# Hall factor of ellipsoidal conduction valleys

## The premises

**Student:** For one band with one relaxation time the Hall coefficient is $-1/ne$, and the mass cancels. Why should the shape of a valley bring it back?

**Lecturer:** A ratio of masses survives when differently oriented valleys conduct in parallel. We will derive this twice from the following premises. Independent electrons of charge $-e$, with $e>0$, and total density $n$ move semiclassically in a uniform crystal. They occupy equivalent valleys, which the cubic symmetry operations carry into one another, so the valleys are equally populated. Measure $\mathbf k$ and the energy $\varepsilon$ from the bottom of a valley whose axis is the unit vector $\mathbf a$:

$$\varepsilon=\frac{\hbar^2}{2}\,\mathbf k\cdot W\mathbf k,\qquad \mathbf v=W\hbar\mathbf k,\qquad W=\frac1{m_t}\left[\mathbb 1-\left(1-\frac1\kappa\right)\mathbf a\mathbf a^{T}\right]. \tag{1}$$

Here $\kappa=m_l/m_t$, and the inverse-mass tensor $W$ has the eigenvalue $1/m_l$ along $\mathbf a$ and $1/m_t$ twice across it. Scattering is described by a relaxation time $\tau(\varepsilon)$ that depends on energy but not on direction or valley. The response is linear in the electric field $\mathbf E$. With the magnetic field $\mathbf B$ along $z$ and the current along $x$, the Hall coefficient and the weak-field Hall factor are defined by

$$R_H=\frac{E_y}{j_xB},\qquad r_H=-ne\lim_{B\to0}R_H. \tag{2}$$

**Student:** If $\tau$ depends on energy, you need an average, and on an ellipsoid I don't see which weight to use.

**Lecturer:** Substitute $\mathbf p=W^{1/2}\hbar\mathbf k$. Then $\varepsilon=p^2/2$, so each energy shell becomes a sphere, and the states cover it uniformly because the map is linear. The shell average of $\mathbf p\mathbf p^T$ is therefore $(2\varepsilon/3)\mathbb 1$. Writing $[\dots]_\varepsilon$ for shell averages and using $\mathbf v=W^{1/2}\mathbf p$, we get

$$[\mathbf v\,\hbar\mathbf k^T]_\varepsilon=\frac{2\varepsilon}{3}\,\mathbb 1,\qquad [\mathbf v\mathbf v^T]_\varepsilon=\frac{2\varepsilon}{3}\,W. \tag{3}$$

The same substitution shows that the density of states $N(\varepsilon)$, counting all valleys and both spins, is proportional to $\varepsilon^{1/2}$. Let $f_0$ be the Fermi function and $f_0'$ its energy derivative. Integration by parts turns $n=\int Nf_0\,d\varepsilon$ into $n=\int(2\varepsilon/3)N(-f_0')\,d\varepsilon$. For any function $g(\varepsilon)$ it follows that

$$\int_0^\infty\frac{2\varepsilon}{3}N(-f_0')\,g\,d\varepsilon=n\langle g\rangle,\qquad \langle g\rangle\equiv\frac{\int_0^\infty\varepsilon^{3/2}(-f_0')\,g\,d\varepsilon}{\int_0^\infty\varepsilon^{3/2}(-f_0')\,d\varepsilon}. \tag{4}$$

We require $\langle\tau^2\rangle$ to be finite. An overbar will denote the mean over valleys.

## First derivation: the steady distribution

**Lecturer:** In each valley the steady Boltzmann equation with a relaxation-time collision term reads

$$-\frac e\hbar(\mathbf E+\mathbf v\times\mathbf B)\cdot\nabla_{\mathbf k}f=-\frac{f-f_0}{\tau}.$$

Put $f=f_0+\delta f$ and keep the first order in $\mathbf E$. The gradient $\nabla_{\mathbf k}f_0=\hbar\mathbf vf_0'$ is perpendicular to $\mathbf v\times\mathbf B$, so the magnetic force acts on $\delta f$ and not on $f_0$:

$$\frac{\delta f}{\tau}=ef_0'\,\mathbf v\cdot\mathbf E+\frac e\hbar(\mathbf v\times\mathbf B)\cdot\nabla_{\mathbf k}\delta f. \tag{5}$$

Try $\delta f=-f_0'\,\hbar\mathbf k\cdot\mathbf u(\varepsilon)$, where $\mathbf u$ is an unknown velocity for each shell.

**Student:** That is a guess. The gradient will also hit $\mathbf u(\varepsilon)$ and $f_0'$, and there could be other solutions.

**Lecturer:** The gradient of any function of energy is parallel to $\mathbf v$, so those terms drop out of the product with $\mathbf v\times\mathbf B$. As for other solutions, the difference of two would decay as $e^{-t/\tau}$ along a magnetic orbit. The orbit is a plane section of an ellipsoid and closes on itself, so a single-valued difference must vanish.

Now use $(\mathbf v\times\mathbf B)\cdot\mathbf u=-\mathbf v\cdot(\mathbf u\times\mathbf B)$ and $\hbar\mathbf k=W^{-1}\mathbf v$. Equation (5) holds for every $\mathbf v$ on the shell if

$$\frac{W^{-1}\mathbf u}{\tau}=-e(\mathbf E+\mathbf u\times\mathbf B). \tag{6}$$

One iteration in $\mathbf B$ gives

$$\mathbf u=-e\tau W\mathbf E+e^2\tau^2\,W\big[(W\mathbf E)\times\mathbf B\big]+O(B^2).$$

The current is the sum of $-e\mathbf v\,\delta f$ over all states. By the first of equations (3) and by (4), it equals $\mathbf j=-ne\overline{\langle\mathbf u\rangle}$.

**Student:** Then I replace $W$ by its valley mean. Cubic symmetry makes that a scalar, and the mass cancels again.

**Lecturer:** The Hall term contains $W$ twice, and the mean of a product differs from the product of the means. Simplify it first. In the principal axes of the valley, with eigenvalues $w_1,w_2,w_3$ of $W$, its first component is

$$\big(W[(W\mathbf E)\times\mathbf B]\big)_1=w_1w_2E_2B_3-w_1w_3E_3B_2.$$

The other components follow cyclically, so

$$W\big[(W\mathbf E)\times\mathbf B\big]=\mathbf E\times G\mathbf B,\qquad G=\operatorname{diag}(w_2w_3,\;w_3w_1,\;w_1w_2).$$

The tensor $G$ has the eigenvalue $1/m_t^2$ along the valley axis and $1/(m_tm_l)$ twice across it.

Now average. Both $\overline W$ and $\overline G$ are unchanged by the cubic rotations. Half-turns about the cube axes remove their off-diagonal elements, and a threefold rotation about a body diagonal makes their diagonal elements equal. Each is therefore the unit matrix times one third of its trace, and that trace is the same in every valley:

$$\overline W=\frac{2\kappa+1}{3\kappa m_t}\,\mathbb 1,\qquad \overline G=\frac{\kappa+2}{3\kappa m_t^2}\,\mathbb 1.$$

To first order in $B$ the current is

$$\mathbf j=\sigma_0\mathbf E-\gamma\,\mathbf E\times\mathbf B,\qquad \sigma_0=ne^2\langle\tau\rangle\frac{2\kappa+1}{3\kappa m_t},\qquad \gamma=ne^3\langle\tau^2\rangle\frac{\kappa+2}{3\kappa m_t^2}. \tag{7}$$

Setting $j_y=0$ gives $E_y=-\gamma BE_x/\sigma_0$, while $j_x=\sigma_0E_x$ to this order. Hence $R_H=-\gamma/\sigma_0^2$, and

$$\boxed{r_H=F(\kappa)\,\frac{\langle\tau^2\rangle}{\langle\tau\rangle^2},\qquad F(\kappa)=\frac{3\kappa(\kappa+2)}{(2\kappa+1)^2}.} \tag{8}$$

## Second derivation: velocity memory in equilibrium

**Student:** All of that rests on the Boltzmann equation and a trial function. Can you reach (8) without either?

**Lecturer:** Switch off the electric field and follow one electron in time. For independent electrons with elastic collisions, the Kubo formula in its semiclassical form gives the linear conductivity from the equilibrium velocity correlation:

$$\sigma_{ij}=e^2\int_0^\infty N(-f_0')\,\overline{D_{ij}}\,d\varepsilon,\qquad D_{ij}=\int_0^\infty[v_i(t)\,v_j(0)]_\varepsilon\,dt. \tag{9}$$

The average in $D_{ij}$ runs over starting points on the shell of one valley and over collision histories. The field index $j$ belongs to the earlier time, and the current index $i$ to the later time.

We need a model of the collisions. Let them occur at random, at the rate $1/\tau(\varepsilon)$. Each puts the electron at a uniformly random point of the same energy shell, in the same valley or another, without disturbing the equal populations. After a collision the mean velocity is zero, whatever it was before. The correlation is therefore the collision-free one multiplied by the survival probability $e^{-t/\tau}$.

**Student:** For a tilted valley the magnetic force also changes $v_z$, so the free motion is three-dimensional.

**Lecturer:** It is, but $v_z$ does not enter the force $-e\mathbf v\times\mathbf B=-eB\,(v_y,-v_x,0)$. The acceleration is $W$ times this force, so the equations for $\mathbf v_\perp=(v_x,v_y)$ close:

$$\dot{\mathbf v}_\perp=A\mathbf v_\perp,\qquad A=eB\begin{pmatrix}W_{xy}&-W_{xx}\\ W_{yy}&-W_{xy}\end{pmatrix}.$$

Squaring the matrix gives $A^2=-\omega^2\mathbb 1$, where

$$\omega^2=e^2B^2\Delta,\qquad \Delta=W_{xx}W_{yy}-W_{xy}^2.$$

The determinant $\Delta$ is positive because $W$ is positive definite. Thus $\omega$ is the cyclotron frequency of this valley, and

$$\mathbf v_\perp(t)=\left(\mathbb 1\cos\omega t+\frac A\omega\sin\omega t\right)\mathbf v_\perp(0).$$

By the second of equations (3), the correlation starts at $(2\varepsilon/3)W_\perp$, where $W_\perp$ is the $xy$ block of $W$. Direct multiplication gives $AW_\perp=eB\Delta\,J$, with $J_{yx}=-J_{xy}=1$ and zero diagonal elements. Therefore

$$[\mathbf v_\perp(t)\,\mathbf v_\perp^T(0)]_\varepsilon=\frac{2\varepsilon}{3}\,e^{-t/\tau}\left(W_\perp\cos\omega t+\frac{eB\Delta}{\omega}\,J\sin\omega t\right).$$

The time integrals of $e^{-t/\tau}\cos\omega t$ and $e^{-t/\tau}\sin\omega t$ are $\tau/(1+\omega^2\tau^2)$ and $\omega\tau^2/(1+\omega^2\tau^2)$. With (9) and (4), the $xy$ block of the conductivity becomes

$$\sigma_\perp=ne^2\,\overline{\left\langle\frac{\tau W_\perp+eB\Delta\,\tau^2J}{1+\omega^2\tau^2}\right\rangle}. \tag{10}$$

**Student:** Now you need the mean of a determinant over tilted valleys. Won't you have to borrow $G$ from the first route?

**Lecturer:** No, the direction cosines suffice. Insert (1) into $\Delta$, and the terms in $a_x^2a_y^2$ cancel:

$$\Delta=\frac1{m_t^2}\left[1-\left(1-\frac1\kappa\right)(a_x^2+a_y^2)\right].$$

Cubic symmetry treats the three components of the unit vector $\mathbf a$ alike, so $\overline{a_ia_j}=\delta_{ij}/3$, a relation that keeps its form in any rotated frame. At zero field the conductivity is then the scalar

$$\sigma_0=\frac{ne^2\langle\tau\rangle}{m_t}\left[1-\frac13\left(1-\frac1\kappa\right)\right].$$

To first order in $B$ the denominator in (10) is 1, and

$$\sigma_{yx}=-\sigma_{xy}=\frac{ne^3B\langle\tau^2\rangle}{m_t^2}\left[1-\frac23\left(1-\frac1\kappa\right)\right].$$

Inverting a scalar plus a first-order correction gives the resistivity element $\rho_{yx}=-\sigma_{yx}/\sigma_0^2$. Since $R_H=\rho_{yx}/B$,

$$r_H=\frac{(\kappa+2)/3\kappa}{\big[(2\kappa+1)/3\kappa\big]^2}\,\frac{\langle\tau^2\rangle}{\langle\tau\rangle^2}=\frac{3\kappa(\kappa+2)}{(2\kappa+1)^2}\,\frac{\langle\tau^2\rangle}{\langle\tau\rangle^2},$$

which is (8).

## What the two factors mean

**Student:** I distrust $F$. A variance cannot be negative, so $\langle\tau^2\rangle/\langle\tau\rangle^2\ge1$: a spread of mobilities raises the Hall factor. A spread of masses should raise it too.

**Lecturer:** It lowers it. Rearranging $F$ gives

$$F=1-\left(\frac{\kappa-1}{2\kappa+1}\right)^2=\frac34+\frac{3(4\kappa-1)}{4(2\kappa+1)^2}. \tag{11}$$

The first form shows that $F\le1$, with equality at $\kappa=1$. The second shows that $F$ tends to $3/4$ from above as $\kappa\to\infty$. The derivative $dF/d\kappa=-6(\kappa-1)/(2\kappa+1)^3$ is negative for $\kappa>1$, so the fall from 1 to $3/4$ is monotonic.

To see the reason, take three valleys along the cube axes and $\mathbf B$ along one of them. Then $W_{xy}=0$, and the weak-field limit of (10) gives

$$F=\frac{\overline{W_{xx}W_{yy}}}{\overline{W_{xx}}\;\overline{W_{yy}}}.$$

A Hall current needs two responses, first along the electric field and then across it. A long $\tau$ enhances both, which produces your variance. The masses act differently. In units of $1/m_t$, the pairs $(W_{xx},W_{yy})$ of the three valleys are $(1/\kappa,1)$, $(1,1/\kappa)$ and $(1,1)$. The valley that is heavy along $x$ is light along $y$, and the covariance is negative, equal to $-(1-1/\kappa)^2/9$. Dividing it by the squared mean $[(2\kappa+1)/3\kappa]^2$ reproduces $F-1$ in (11). For a single such valley the covariance vanishes and the mass cancels, as you first expected.

**Student:** How large is the effect for something like n-type AlAs?

**Lecturer:** Take a model for it, with three assumed X valleys along the cube axes and an assumed mass ratio $\kappa$ = 5. The numbers that follow belong to this model and are not measured properties of AlAs. Equation (8) gives $F$ = 0.868.

Assume also nondegenerate statistics, $f_0\propto e^{-\varepsilon/k_BT}$, and a power law $\tau=\tau_0(\varepsilon/k_BT)^s$. The integrals in (4) are then gamma functions, and for $s>-5/4$

$$\frac{\langle\tau^2\rangle}{\langle\tau\rangle^2}=\frac{\Gamma(2s+\frac52)\,\Gamma(\frac52)}{\Gamma(s+\frac52)^2}.$$

Suppose a made-up weak-field reading of $R_H$ = −600 cm³/C. Setting $r_H=1$ would give a density of 1.04 × 10¹⁶ cm⁻³. With $n=r_H/(e|R_H|)$, the assumed exponents $s$ = −0.5, 0 and 1.5 give the following.

| $s$ | $\langle\tau^2\rangle/\langle\tau\rangle^2$ | $r_H$ | $n$ (cm⁻³) |
|---|---|---|---|
| −0.5 | 1.18 | 1.02 | 1.06 × 10¹⁶ |
| $0$ | 1 | 0.868 | 9.03 × 10¹⁵ |
| 1.5 | 1.93 | 1.68 | 1.74 × 10¹⁶ |

The full Hall factor can thus lie on either side of 1. For $s$ = −0.5 the two factors nearly cancel, so a Hall factor close to 1 does not imply spherical valleys.

The Hall factor falls steadily as the valleys grow longer, as you see in this plot of (8) against $\kappa$ for nondegenerate statistics and two fixed exponents. For $s=0$ it is $F$ itself, which drops from 1 towards $3/4$. For $s$ = −0.5 the curve is higher by the factor 1.18 and passes through 1 just beyond the model's $\kappa$ = 5.

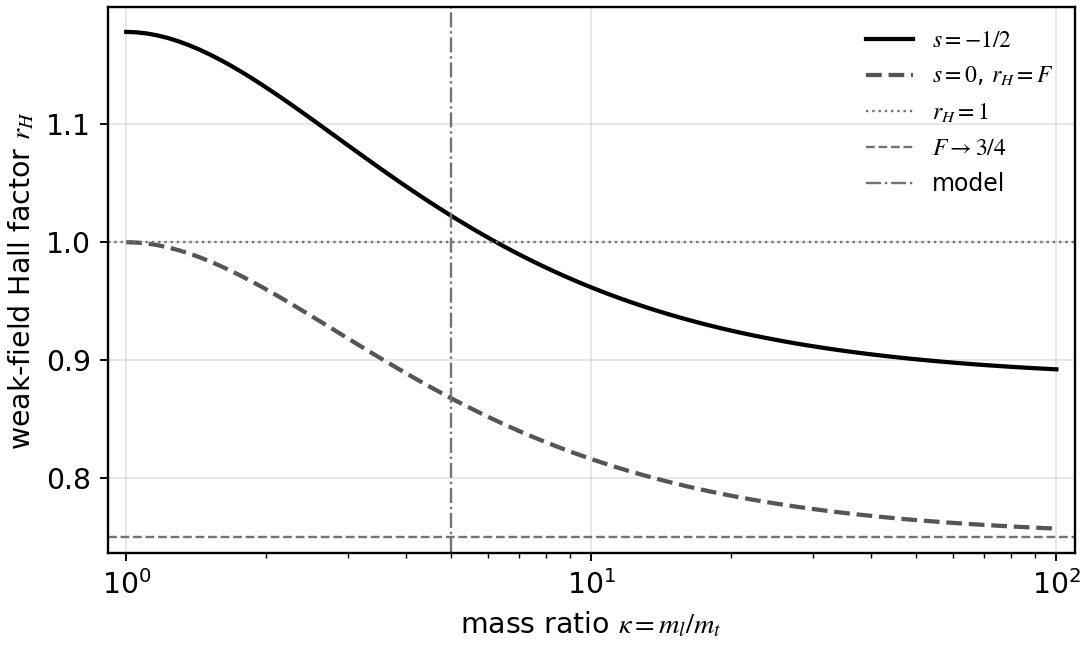

**Student:** But (8) is a limit at zero field, and a Hall reading needs a finite field.

**Lecturer:** Equation (10) gives the correction. Take the three valleys of the model, $\mathbf B$ along a cube axis and a constant $\tau$, and put $b=eB\tau/m_t$. The valley along $\mathbf B$ has $\omega^2\tau^2=b^2$, and the other two have $b^2/\kappa$. In units of $ne^2\tau/3m_t$ we find $\sigma_{xx}=\sigma_{yy}=P$ and $\sigma_{yx}=-\sigma_{xy}=bQ$, where

$$P=\frac1{1+b^2}+\frac{\kappa+1}{\kappa+b^2},\qquad Q=\frac1{1+b^2}+\frac2{\kappa+b^2}.$$

Inverting this block gives

$$-neR_H=\frac{3Q}{P^2+b^2Q^2}=1-\frac{(\kappa-1)^2(1+b^2)}{(2\kappa+1)^2+(\kappa^2+10\kappa+7)\,b^2+9b^4}. \tag{12}$$

This tends to $F$ as $b\to0$ and, within the semiclassical model, to 1 as $b\to\infty$. With an assumed $m_t$ of 0.2 free-electron masses and an assumed $\tau$ of 30 fs, a field of 0.5 T gives $b$ = 0.0132. Equation (12) then lies below $F$ by the fraction 8.5 × 10⁻⁶.

## What each route assumes

**Student:** Both routes used (1), (3) and (4). Which assumptions do they share, and which are their own?

**Lecturer:** They share the band and the statistics: one kind of carrier, parabolic and equally populated valleys related by cubic symmetry, semiclassical motion without Landau quantisation, and linear response in a uniform sample. They also share the isotropic $\tau(\varepsilon)$ with finite $\langle\tau^2\rangle$. Neither restricts the position of the Fermi level, and neither needs the valleys to lie along the cube axes to reach (8).

The first route assumes that a distribution function obeys the Boltzmann equation and that its departure from equilibrium relaxes as $-\delta f/\tau$. It says nothing about what an individual collision does. It expands in $B$ before summing over valleys.

The second route assumes the Kubo formula (9) and a definite collision process: elastic, random in time, and erasing all memory of the velocity. It solves for no distribution function. It keeps the field to all orders in $\omega\tau$ as far as (10) and takes the weak-field limit afterwards.

**Student:** Then their agreement does not prove that $\tau$ is isotropic.

**Lecturer:** Correct. Written as a collision term, the process of the second route removes electrons at the rate $f/\tau$ and returns them at the rate $[f]_\varepsilon/\tau$, averaged over the valleys they come from. Our $\delta f$ is odd in $\mathbf k$, so $[f]_\varepsilon=f_0$ in every valley, and the net term is the $-\delta f/\tau$ of the first route. The agreement checks the calculation and leaves that premise standing as a premise.

You can see its role by changing it. Let the part of $\delta f$ proportional to the axial component of $\mathbf k$ relax with the time $\lambda\tau(\varepsilon)$, for a constant $\lambda$, while the transverse parts keep $\tau(\varepsilon)$. On the left of (6), $m_l/\tau$ becomes $m_l/(\lambda\tau)$, and the expression $\mathbf j=-ne\overline{\langle\mathbf u\rangle}$ is unchanged. Equation (8) then holds with $\kappa/\lambda$ in place of $\kappa$. Reading the argument of $F$ as the mass ratio $m_l/m_t$ therefore requires $\lambda=1$, the isotropic relaxation time that both derivations assumed.